Dear colleague,

Suppose that we simulate the half-filled Kane–Mele–Hubbard model by auxiliary-field Monte Carlo and that you change one thing: you apply a Zeeman field, alter the spin-orbit coupling, move the chemical potential, make the two sublattices inequivalent, or reverse the interaction. Do the statistical weights stay nonnegative? If they do not, which way do they move, and how far? A theorem on antiunitary symmetry sorts these changes, and it leads to a prediction of which is larger, the spin response or the charge response. I give the reasoning first and the numbers afterwards.

Take a finite piece of honeycomb lattice, with ηᵢ = +1 on one sublattice and −1 on the other. Spin-up electrons hop with the matrix h = K + iλΛ, and spin-down electrons with its complex conjugate h*. The real symmetric matrix K is −t between nearest neighbours. The real antisymmetric matrix Λ is +1 or −1 between second neighbours, as the two bonds joining them turn left or right. K joins opposite sublattices and Λ joins equal ones, so with η the diagonal matrix of the ηᵢ,

−ηhᵀη = h.   (1)

The on-site energy is

H_site = Σᵢ [U(nᵢ↑ − ½)(nᵢ↓ − ½) − μᵢ(nᵢ↑ + nᵢ↓ − 1) − bᵢ(nᵢ↑ − nᵢ↓)].

The Zeeman energy bᵢ refers to the spin quantisation axis and has no orbital coupling. We start from U > 0 and μᵢ = bᵢ = 0. By (1), replacing each annihilation operator cᵢ by ηᵢcᵢ†, for both spins, preserves the hopping and the interaction and reverses μᵢ and bᵢ. The starting point is therefore half filled, and the partition function is unchanged when all μᵢ and bᵢ are reversed together.

Divide the inverse temperature β into L slices of length Δτ = β/L, and define

Z = Tr{[exp(−ΔτH_hop) exp(−ΔτH_site)]^L},

where H_hop is the hopping Hamiltonian. Z is positive, since both factors are positive operators. Everything below refers to this Z at fixed L.

Here is the theorem. Let T be antiunitary with T² = −1, and let it commute with each of the finite matrices h₁, h₂, …, which need not be Hermitian or commute with one another. Since Δτ is real, T also commutes with

M = 1 + exp(−Δτh₁) exp(−Δτh₂) ⋯,

and T(M − z)ᵏ = (M − z*)ᵏT for any number z and positive integer k. Thus T maps the generalised eigenspace of z onto that of z*. Nonreal eigenvalues come in conjugate pairs of equal multiplicity and contribute a positive factor to det M. For real z, T acts within one such space, of dimension d. In any basis of that space it is complex conjugation followed by a matrix Q, and T² = −1 means QQ* = −1. Taking determinants gives |det Q|² = (−1)ᵈ, so d is even. Every real eigenvalue enters det M with an even power, and hence det M ≥ 0.

To apply this, write the interaction on each site and slice as a sum over a field s = ±1:

exp[−ΔτU(n↑ − ½)(n↓ − ½)] = ½ exp(−ΔτU/4) Σₛ exp[αs(n↑ − n↓)],

with cosh α = exp(ΔτU/2). The four occupations of the site verify the identity. I call a choice of s on all sites and slices a path.

The field s acts like a Zeeman field, so physical time reversal does not commute with it. Make the replacement cᵢ → ηᵢcᵢ† for spin down alone. By (1) the hopping of that species remains h*, while n↓ − ½ changes sign. Now s and b couple equally to the two species, and μ couples oppositely. For each species the fermion trace of a product of exponentials of one-body operators is a determinant. For a real site potential v, define

D(v) = det(1 + B)/√(det B),   B = AV₁AV₂⋯AV_L,   A = exp(−Δτh),

where Vₗ is diagonal with entries exp(αsᵢₗ + Δτvᵢ). The square root accounts for the terms −½, and it is positive because det A = 1. Then

Z = C Σ W,   W = D(b + μ) D(b − μ)*.   (2)

The sum runs over paths, and C contains one factor ½ exp(−ΔτU/4) for each site and slice.

Choose for T complex conjugation followed by the Pauli matrix iσ_y acting on the two species. It has T² = −1, and it commutes with a block-diagonal matrix when the two blocks are complex conjugates. For μ = 0 this is true of the hopping and of every field matrix, so the theorem gives W ≥ 0. Equation (2) shows the pairing directly: W = |D(b)|², and each eigenvalue has its partner in the other block.

We measure a departure from this by the phase θ of each weight and by the mean phase

P = ΣW/Σ|W|.

P = 1 means that the normalised weights are probabilities, so there is no sign problem.

Now the predictions. Let a change have size ε. An on-site change has a pattern fᵢ, which is 1 if it is uniform and ηᵢ if it is staggered. For each path put g = ∂ ln D/∂ε at ε = 0. For the expansions I assume that no D vanishes at ε = 0. Angle brackets denote the average over paths with the starting weight W₀ = |D(0)|².

First, apply a Zeeman field, bᵢ = εfᵢ. It breaks physical time reversal, but it commutes with our T. Therefore θ = 0 and P = 1 at any field strength, for either pattern. The weights change in size:

ln(W/W₀) = 2ε Re g + O(ε²).   (3)

Second, increase λ by ε. Equation (1) still holds and the blocks remain conjugate, so again P = 1. Equation (3) applies, with g the derivative with respect to λ. The same argument covers any real change of the nearest-neighbour hoppings, bond by bond.

Third, apply μᵢ = εfᵢ, which is a chemical potential if uniform and a sublattice potential if staggered. It respects physical time reversal, but it anticommutes with our T. The weight becomes W = D(εf)D(−εf)*, so the first-order terms cancel in the modulus and add in the phase:

θ = 2ε Im g + O(ε³),   ln|W/W₀| = O(ε²).   (4)

Since ΣW is real, P is the average of cos θ with weights |W|, and

1 − P = 2ε²⟨(Im g)²⟩ + O(ε⁴).   (5)

The phase of a path reverses with ε. The mean phase falls for either sign of ε, provided some path has Im g ≠ 0, and doubling ε quadruples the leading loss.

The first and third changes can be compared. Call their partition functions Z_b and Z_μ, for the same ε and the same pattern. For the third change, |W| is at most ½[|D(εf)|² + |D(−εf)|²]. Summing over paths and using the evenness of Z_b in ε gives CΣ|W| ≤ Z_b, and so

Z_μ/Z_b ≤ P ≤ 1.   (6)

Thus the grand potential Ω = −(ln Z)/β in a Zeeman field lies at or below its value in a potential of the same strength and pattern.

Define the susceptibilities χ = −∂²Ω/∂ε² at ε = 0. For the uniform pattern, χ_b is the induced excess of up over down electrons per unit Zeeman energy, and χ_μ is the added electron number per unit chemical potential. Both first derivatives of Z vanish. In the second derivatives, the cross term is +2|∂D/∂ε|² for Z_b and −2|∂D/∂ε|² for Z_μ, and the other terms agree. Hence

χ_b − χ_μ = (4/β)⟨|g|²⟩ ≥ 0.   (7)

With repulsion, the spin response is at least as large as the charge response, at every λ and β and for either pattern.

Fourth, reverse λ while the potential μᵢ is on. This conjugates h and hence D, so every phase reverses and P is unchanged. At λ = 0 the weights are real. Complex conjugation then commutes with all the matrices, but it squares to +1 and does not force real eigenvalues to pair. W stays positive until one of its two factors passes through zero.

Fifth, reverse U. The spin-down replacement turns the model with (−U, μ, b) into the model with (U, b, μ). The auxiliary field now couples to the charge, T is physical time reversal, and W = D(μ + b)D(μ − b)*. The roles are exchanged: doping keeps P = 1, a Zeeman field produces the phases, and the difference in (7) changes sign.

For the calculation take three consecutive sites of one hexagon, with η = (+1, −1, +1), h₁₂ = h₂₃ = −t and h₁₃ = iλ. Energies are in units of t, and β, g and χ in units of 1/t. I assume λ = 0.3, U = 2.0, β = 3.0 and a change ε = 0.05, and I take L = 3, which gives α = 1.66. All the numbers belong to this three-slice model.

The eigenvalues of h are 0 and ±E, with E = √(2t² + λ²), so

A = 1 − h sinh(ΔτE)/E + h²[cosh(ΔτE) − 1]/E².

Let B₀ be B at v = 0, and let S be α times the sum of the nine fields. Expanding the 3 × 3 determinant for a uniform v gives

D(v) = 2 cosh[(3βv + S)/2] + exp[−(βv + S)/2] tr B₀ + exp[(βv + S)/2] tr B₀⁻¹.   (8)

By (1), tr B₀⁻¹ equals tr B₀ with all fields reversed. The complex terms of tr B₀ are those that visit all three sites, and the two directions around the triangle give conjugate amplitudes. With x the matrix of entries exp(αsᵢₗ),

Im tr B₀ = J det x,
J = Im(A₁₂A₂₃A₃₁) = 2t²λ sinh(ΔτE)[cosh(ΔτE) − 1]/E³ = 0.494.

The phases thus come from the spin-orbit bond, and J has the sign of λ. The real part of A₁₂A₂₃A₃₁ is 1.33, which is positive, as are the remaining terms of the trace. So Re D(0) > 0 on every path, as the expansions require.

Look first at one path, with sᵢₗ = +1 for i = l and −1 otherwise. For the uniform pattern it has Re g = −1.32 and Im g = −0.0340. Both are negative, so a positive Zeeman field should lower its weight and a positive chemical potential should give it a negative phase. Below, "predicted" means the first-order term of (3) or (4), and "found" means the value from the full determinants. Phases are in radians.

Uniform Zeeman field: θ = 0, and ln(W/W₀) is predicted −0.132, found −0.130.

Staggered Zeeman field: θ = 0, and ln(W/W₀) is predicted −0.0634, found −0.0607.

Increased λ: θ = 0, and ln(W/W₀) is predicted 0.109, found 0.115.

Chemical potential: θ is predicted −0.00340, found −0.00341. The second-order change ln|W/W₀| is 0.00145.

Sublattice potential: θ is predicted 0.00343, found 0.00342. The second-order change ln|W/W₀| is 0.00276.

Chemical potential with λ reversed: θ is predicted 0.00340, found 0.00341.

Next sum over all 2⁹ paths for the uniform pattern, using (8). The averages are ⟨(Im g)²⟩ = 1.75 × 10⁻⁴ and ⟨|g|²⟩ = 1.67. Equation (5) predicts that the chemical potential lowers the mean phase by 8.74 × 10⁻⁷, and the full weights give 1 − P = 8.76 × 10⁻⁷. Equation (7) predicts χ_b − χ_μ = 2.23. It follows that Ω should be lower in the Zeeman field than at the equal chemical potential by ½(χ_b − χ_μ)ε² = 0.00279.

We can check these last two predictions without auxiliary fields. After the spin-down replacement, sort the states by the occupation of the two blocks. If one block is empty or full, the interaction is a constant, and a single particle or hole in the other block contributes r = tr A³ = 1 + 2 cosh βE. If each block holds one particle or one hole, there are nine states. They contribute Y(U) for two particles or two holes, and Y(−U) for one of each, where

Y(U) = tr{[(A ⊗ A*) exp(ΔτU(Π − ¼))]³}

and Π projects on the three states in which both occupy the same site. With u = exp(βU/4), the total is

Z = 2u³ cosh 3βb + 2u⁻³ cosh 3βμ
  + 4r(u cosh 2βb cosh βμ + u⁻¹ cosh βb cosh 2βμ)
  + 2Y(U) cosh βb + 2Y(−U) cosh βμ.

Differentiation gives χ_b = 2.70 and χ_μ = 0.470. Their difference, 2.23, is the one predicted by (7). At the finite ε, the two grand potentials differ by 0.00278, with the Zeeman field giving the lower one.

As ε grows, the grand potential falls below its starting value by the amounts plotted here, which follow from this formula for Z at λ = 0.3, U = 2.0 and β = 3.0. For small ε the curves for the uniform Zeeman field and the chemical potential follow the parabolas ½χ_b ε² and ½χ_μ ε². At larger ε they leave the parabolas, but the Zeeman field still lowers Ω more, as (6) requires.

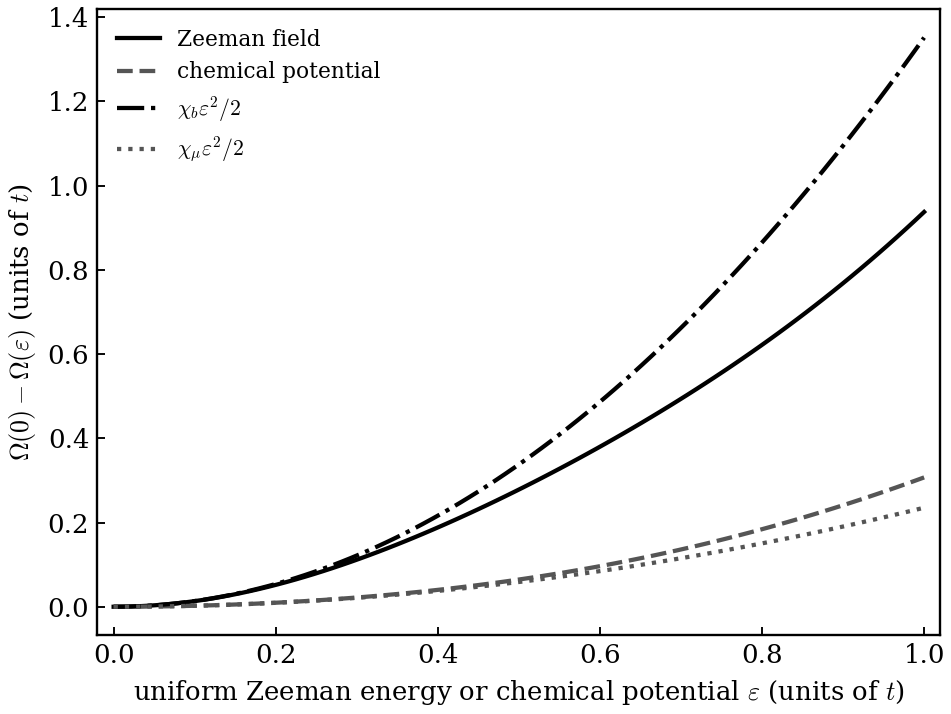

The same formula gives 1 − Z_μ/Z_b = 0.00831, which by (6) is an upper bound on the loss of mean phase. The loss we found is less than a tenth of this bound. To leading order the bound is 2ε²⟨|g|²⟩, whereas the loss contains the imaginary part of g alone, so in this cluster the difference between spin and charge response comes mostly from Re g.

Finally, reversing U in the formula for Z exchanges b and μ. With attraction the spin susceptibility falls to 0.470 and the charge susceptibility rises to 2.70. The chemical potential then leaves P = 1, and it is the uniform Zeeman field of size ε that lowers the mean phase, by 8.76 × 10⁻⁷.

With best regards